# Solution key: depth of focus of an EUV projection lens beyond the paraxial limit

## Question

A projection lens forms an image in vacuum with light of wavelength $\lambda =$ 13.5 nm at a numerical aperture of 0.75. The pupil is a full circular disc, and the lens is free of aberration at best focus. The process factor is assumed to be $k_2 =$ 1.

1. Derive, without the small-angle approximation, the depth of focus
$$\mathrm{DOF}=\frac{k_2\lambda}{2\left(1-\sqrt{1-\mathrm{NA}^2}\right)}$$
from the path difference between the axial and the marginal ray.
2. Derive the same law from the intensity of the diffracted wave on the axis.
3. State what each derivation assumes.
4. Compare the law with the paraxial form $k_2\lambda/\mathrm{NA}^2$, in general and for the given lens.
5. Find the largest numerical aperture that leaves a depth of focus of 30 nm.

## Conventions

The optical axis is the $z$ axis, light travels towards $+z$, and best focus is the origin. The wafer plane lies at $z$, so $z$ is the signed defocus. The marginal ray makes the angle $\alpha$ with the axis, where $0<\alpha<\pi/2$. The refractive index of the image space is 1, which gives
$$\mathrm{NA}=\sin\alpha,\qquad \cos\alpha=\sqrt{1-\mathrm{NA}^2}.$$
The wavenumber is $k=2\pi/\lambda$, and the time factor is $e^{-i\omega t}$.

DOF denotes the full length of the permitted focus interval, from $-z_m$ to $+z_m$. Hence $\mathrm{DOF}=2z_m$. The factor $k_2$ is fixed by the tolerance: the path difference between the axial and the marginal ray may reach $k_2\lambda/4$ in magnitude. The value $k_2=1$ is thus the quarter-wave tolerance.

## Part 1. First derivation: path lengths of two rays

**Step 1: the wavefront.** A lens without aberration sends out a converging spherical wavefront centred on the origin. Let its radius be $R$. All points of this wavefront have the same phase. The ray that makes the angle $\theta$ with the axis leaves the wavefront at the point $Q_\theta$ with
$$x=-R\sin\theta,\qquad z=-R\cos\theta .$$

**Step 2: the distance to the defocused point.** Let $P$ be the axial point at defocus $z$. The distance from $Q_\theta$ to $P$ is
$$L(\theta)=\sqrt{R^2\sin^2\theta+(z+R\cos\theta)^2}=\sqrt{R^2+2Rz\cos\theta+z^2}.$$
At $z=0$ it equals $R$ for every $\theta$, so all contributions arrive in phase at best focus. For $\theta=0$ and $R>|z|$ it equals $R+z$.

**Step 3: the path difference.** The axial path exceeds the marginal path by
$$\Delta(z)=L(0)-L(\alpha)=(R+z)-L(\alpha).$$
Multiply and divide by the sum of the two lengths. The numerator becomes
$$(R+z)^2-\left(R^2+2Rz\cos\alpha+z^2\right)=2Rz(1-\cos\alpha),$$
and therefore
$$\Delta(z)=\frac{2Rz(1-\cos\alpha)}{R+z+L(\alpha)} .$$
No small angle has been assumed up to this point.

**Step 4: the distant pupil.** Let $R$ grow without bound at fixed $z$. Then $L(\alpha)/R\to1$, the denominator divided by $2R$ tends to 1, and
$$\Delta(z)=z(1-\cos\alpha).$$
The same argument for a ray at angle $\theta$ gives $z(1-\cos\theta)$. The magnitude of this expression grows with $\theta$ between 0 and $\alpha$, so the marginal ray has the largest path difference of all rays in the cone. A tolerance that the marginal ray meets is met by every other ray.

**Step 5: the tolerance.** The condition $|\Delta(z)|\le k_2\lambda/4$ gives
$$|z|\le z_m=\frac{k_2\lambda}{4(1-\cos\alpha)} .$$
The full interval has twice this length:
$$\boxed{\mathrm{DOF}=2z_m=\frac{k_2\lambda}{2(1-\cos\alpha)}=\frac{k_2\lambda}{2\left(1-\sqrt{1-\mathrm{NA}^2}\right)}}$$

## Part 2. Second derivation: diffracted intensity on the axis

This route uses neither a wavefront radius nor a ray tolerance. It solves the wave equation for the focused field and sets a limit on the loss of intensity.

**Step 1: the field.** In the image space the scalar amplitude $U$ obeys the Helmholtz equation
$$\nabla^2U+k^2U=0 .$$
A plane wave $e^{ik\hat s\cdot\mathbf r}$ with a unit vector $\hat s$ is a solution, and so is any sum of such waves. The lens supplies the directions inside the cone $\theta\le\alpha$. Take them with equal amplitude $A$ per unit solid angle and in phase at the origin:
$$U(\mathbf r)=A\int_{\theta\le\alpha}e^{ik\hat s\cdot\mathbf r}\,d\Omega .$$

**Step 2: the axial integral.** On the axis $\hat s\cdot\mathbf r=z\cos\theta$. The azimuthal integral gives $2\pi$, and the substitution $u=\cos\theta$ turns $\sin\theta\,d\theta$ into $-du$. Reversing the limits absorbs the minus sign:
$$U(z)=2\pi A\int_0^{\alpha}e^{ikz\cos\theta}\sin\theta\,d\theta=2\pi A\int_{\cos\alpha}^{1}e^{ikzu}\,du=2\pi A\,\frac{e^{ikz}-e^{ikz\cos\alpha}}{ikz}.$$

**Step 3: the intensity.** Take the mean phase $e^{ikz(1+\cos\alpha)/2}$ out of the numerator. The remaining difference of exponentials is $2i\sin\chi$, with
$$\chi=\frac{kz(1-\cos\alpha)}{2}=\frac{\pi z(1-\cos\alpha)}{\lambda}.$$
Since $kz=2\chi/(1-\cos\alpha)$, the amplitude is
$$U(z)=2\pi A(1-\cos\alpha)\,e^{ikz(1+\cos\alpha)/2}\,\frac{\sin\chi}{\chi}.$$
At best focus $\sin\chi/\chi\to1$. The intensity relative to best focus is therefore
$$\frac{I(z)}{I(0)}=\left(\frac{\sin\chi}{\chi}\right)^2 .$$

**Step 4: one edge on each side.** The derivative of $\sin\chi/\chi$ is $(\chi\cos\chi-\sin\chi)/\chi^2$. Its numerator is zero at $\chi=0$ and has the derivative $-\chi\sin\chi$, which is negative for $0<\chi<\pi$. The numerator is thus negative on that interval, and the relative intensity falls steadily from 1 to 0. For any threshold $S$ between 0 and 1 there is one value $\chi_S$ in the interval with
$$\left(\frac{\sin\chi_S}{\chi_S}\right)^2=S .$$
The intensity is even in $z$, so the edges of the focus interval around the origin lie at $\chi=\pm\chi_S$.

**Step 5: the depth.** Solving the definition of $\chi$ for $z$ at the upper edge gives
$$z_m=\frac{\chi_S\lambda}{\pi(1-\cos\alpha)},\qquad \mathrm{DOF}=2z_m=\frac{2\chi_S}{\pi}\,\frac{\lambda}{1-\cos\alpha}.$$
With the definition $k_2=4\chi_S/\pi$ this becomes
$$\boxed{\mathrm{DOF}=\frac{k_2\lambda}{2(1-\cos\alpha)}}$$

**Step 6: the link between the two tolerances.** The definition of $k_2$ gives $\chi_S=\pi k_2/4$, and the threshold that belongs to a chosen $k_2$ is
$$S=\left[\frac{\sin(\pi k_2/4)}{\pi k_2/4}\right]^2,\qquad 0<k_2<4 .$$
For $k_2=1$ it is $S=8/\pi^2$, or 0.8106. A quarter-wave path difference between axial and marginal ray and a fall of the axial intensity to this fraction mark the same two planes.

## Part 3. What each route assumes

**Premises of both routes.** The light is monochromatic, the image space has index 1, the image at $z=0$ is free of aberration, and the cone of directions is filled from the axis to $\alpha$. The pupil is distant. In the first route this is the limit $R\to\infty$; in the second it is the use of plane waves within a sharply bounded cone.

**Premises of the first route.** The defocus is judged by the phases of two rays. Their amplitudes and polarisations do not enter. The tolerance $k_2\lambda/4$ is a chosen number that is held fixed while NA changes.

**Premises of the second route.** The field is a scalar, all directions carry equal amplitude per unit solid angle, and the defocus is judged by the intensity at one axial point. The threshold $S$ is held fixed while NA changes.

**Effect of the equal weighting.** Let the amplitude per unit solid angle be $A\,w(\cos\theta)$ in place of $A$. With $u=\cos\alpha+(1-\cos\alpha)s$ the axial intensity becomes proportional to
$$\left|\int_0^1 w\big(\cos\alpha+(1-\cos\alpha)s\big)\,e^{ikz(1-\cos\alpha)s}\,ds\right|^2 .$$
For constant $w$ the defocus and the aperture enter this integral through the product $z(1-\cos\alpha)$ alone, and a fixed $S$ gives a fixed $k_2$. For the model weight $w=\sqrt{\cos\theta}$ the first factor also contains $\alpha$, so a fixed $S$ no longer guarantees a fixed $k_2$. For the given lens, at the edges $\pm z_m$ found with equal weights, this second weight leaves a relative intensity of 0.8115, compared with 0.8106 for equal weights.

**Effect of the full cone.** Suppose that a central obscuration blocks all directions with $\theta<\varepsilon$, where $\varepsilon<\alpha$. In the first route the innermost ray replaces the axial one, and the path difference is $z(\cos\varepsilon-\cos\alpha)$. In the second route the upper limit of the integral over $u$ becomes $\cos\varepsilon$, and $\chi=kz(\cos\varepsilon-\cos\alpha)/2$. Both routes then give
$$\mathrm{DOF}=\frac{k_2\lambda}{2(\cos\varepsilon-\cos\alpha)} ,$$
which is longer than the result for the full cone, because $\cos\varepsilon<1$.

## Part 4. Comparison with the paraxial form

**The ratio.** From $\mathrm{NA}^2=1-\cos^2\alpha=(1-\cos\alpha)(1+\cos\alpha)$ it follows that
$$\frac{1}{1-\cos\alpha}=\frac{1+\cos\alpha}{\mathrm{NA}^2}.$$
The depth of focus can therefore be written as
$$\mathrm{DOF}=\frac{k_2\lambda}{\mathrm{NA}^2}\,\rho,\qquad \rho=\frac{1+\sqrt{1-\mathrm{NA}^2}}{2}.$$

As $\mathrm{NA}\to0$, $\rho\to1$ and the paraxial form is recovered. Expansion of the root gives the first correction,
$$\rho=1-\frac{\mathrm{NA}^2}{4}+O(\mathrm{NA}^4).$$
For every NA between 0 and 1 the root is smaller than 1, so $\rho<1$ and the depth lies below the paraxial form. As $\mathrm{NA}\to1$, $\rho\to1/2$.

**The given lens.** For NA = 0.75, $\cos\alpha$ = 0.6614. The permitted path difference is $k_2\lambda/4$ = 3.38 nm, and the results are

- nonparaxial depth of focus: 19.9 nm, or 9.97 nm on each side of best focus;
- paraxial form: 24 nm;
- ratio $\rho$: 0.831.

The same formulas with the same assumed $k_2$ give the following comparison.

| NA | $\cos\alpha$ | DOF (nm) | $k_2\lambda/\mathrm{NA}^2$ (nm) | $\rho$ |
|---|---|---|---|---|
| 0.33 | 0.9440 | 120 | 124 | 0.972 |
| 0.55 | 0.8352 | 40.9 | 44.6 | 0.918 |
| 0.75 | 0.6614 | 19.9 | 24 | 0.831 |

**What the paraxial edge would cost.** Let the wafer stand at the edge of the paraxial interval, $z=k_2\lambda/(2\,\mathrm{NA}^2)$. The path difference there is
$$z(1-\cos\alpha)=\frac{k_2\lambda}{4}\,\frac{1}{\rho},$$
which exceeds the tolerance by the factor $1/\rho$. For the given lens it amounts to 4.06 nm. The phase variable of the second derivation is $\chi=\pi k_2/(4\rho)$, and the relative axial intensity is 0.735, below the threshold of 0.811.

## Part 5. Largest aperture for a required depth

Let the required depth be $D$, and define
$$q=\frac{k_2\lambda}{2D}.$$
The boxed law gives $1-\cos\alpha=q$, which has a solution with $0<\alpha<\pi/2$ when $0<q<1$. Then
$$\mathrm{NA}=\sqrt{1-(1-q)^2}=\sqrt{2q-q^2}.$$
Since $1-\cos\alpha$ grows with NA, the depth falls with NA, and this value is the largest that leaves the depth $D$.

For $D$ = 30 nm the model gives $q$ = 0.225 and NA = 0.632. The paraxial form would give $\mathrm{NA}=\sqrt{2q}$ = 0.671. This is larger, since it lacks the term $-q^2$. At that larger aperture the nonparaxial law leaves a depth of 26.1 nm, which falls short of the requirement.

The nonparaxial curve meets the required depth of 30 nm at a smaller aperture than the paraxial one. Both depths of focus are plotted against NA for $\lambda$ = 13.5 nm and $k_2$ = 1. Towards NA = 1 the nonparaxial depth falls to half the paraxial value.

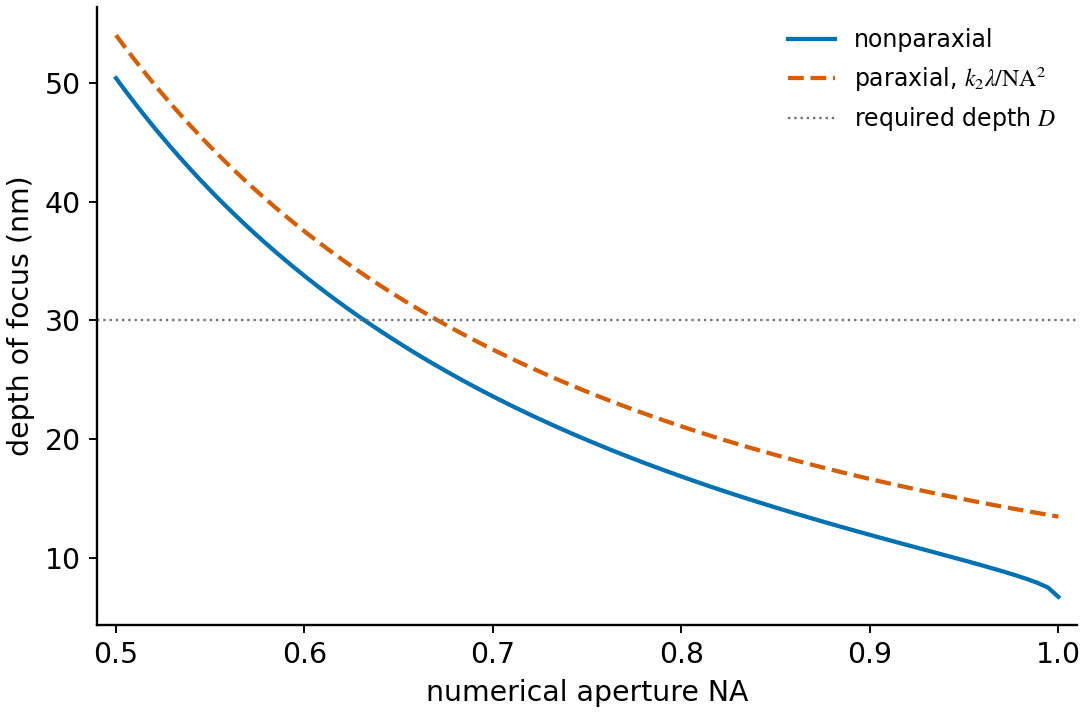

